# A sharp step seen through a double average

At a junction of two oxides, the potential energy of an electron ripples with each atomic layer. Averaging it over a length $L_A$, then over $L_B$, removes the ripples deep inside both materials. The result is $U_2$. The two averages together act as one weighted average, whose weight is drawn here for a single position.

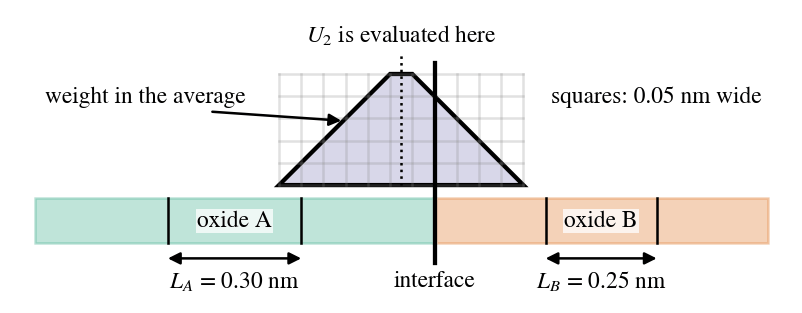

## Exercise

Leave out the ripples: let the potential energy be flat in each oxide and jump upwards by $\Delta U = 0.466$ eV from A to B, exactly at the interface. This is the step found in a one-dimensional model calculation for such a pair, not a measured value.

Estimate, at the dotted line,

1. how far $U_2$ lies above its value deep in A;
2. the slope of $U_2$.

What sets the steepest slope that $U_2$ can reach?

## Solution

**1. Height.** Only the weight lying over B contributes to the rise, so we need its share of the total area.

The whole trapezoid has parallel sides of 11 and 1 squares and a height of 5, so its area is $\tfrac12(11+1)\times5=30$ squares. The part to the right of the interface is a triangle, 4 squares wide and 4 high, with an area of 8. Hence

$$U_2-U_A=\frac{8}{30}\times0.466\ \text{eV}\approx0.12\ \text{eV},$$

where $U_A$ is the value deep in A.

**2. Slope.** Move the window one small step to the right. The weight that crosses into B is a thin strip standing at the interface, where the outline is 4 squares high. One square is 0.05 nm wide, so

$$\frac{dU_2}{dz}=\frac{4}{30\times0.05\ \text{nm}}\times0.466\ \text{eV}\approx1.2\ \text{eV/nm}.$$

The potential energy itself is flat on both sides. This slope comes from the averaging, not from an electric field within either oxide.

**Steepest slope.** The strip is tallest when the flat top lies over the interface. Replacing 4 by 5 gives

$$\frac{5\,\Delta U}{30\times0.05\ \text{nm}}=\frac{\Delta U}{0.30\ \text{nm}}=\frac{\Delta U}{L_A}.$$

For this sharp step, the longer of the two averaging lengths alone sets the limit.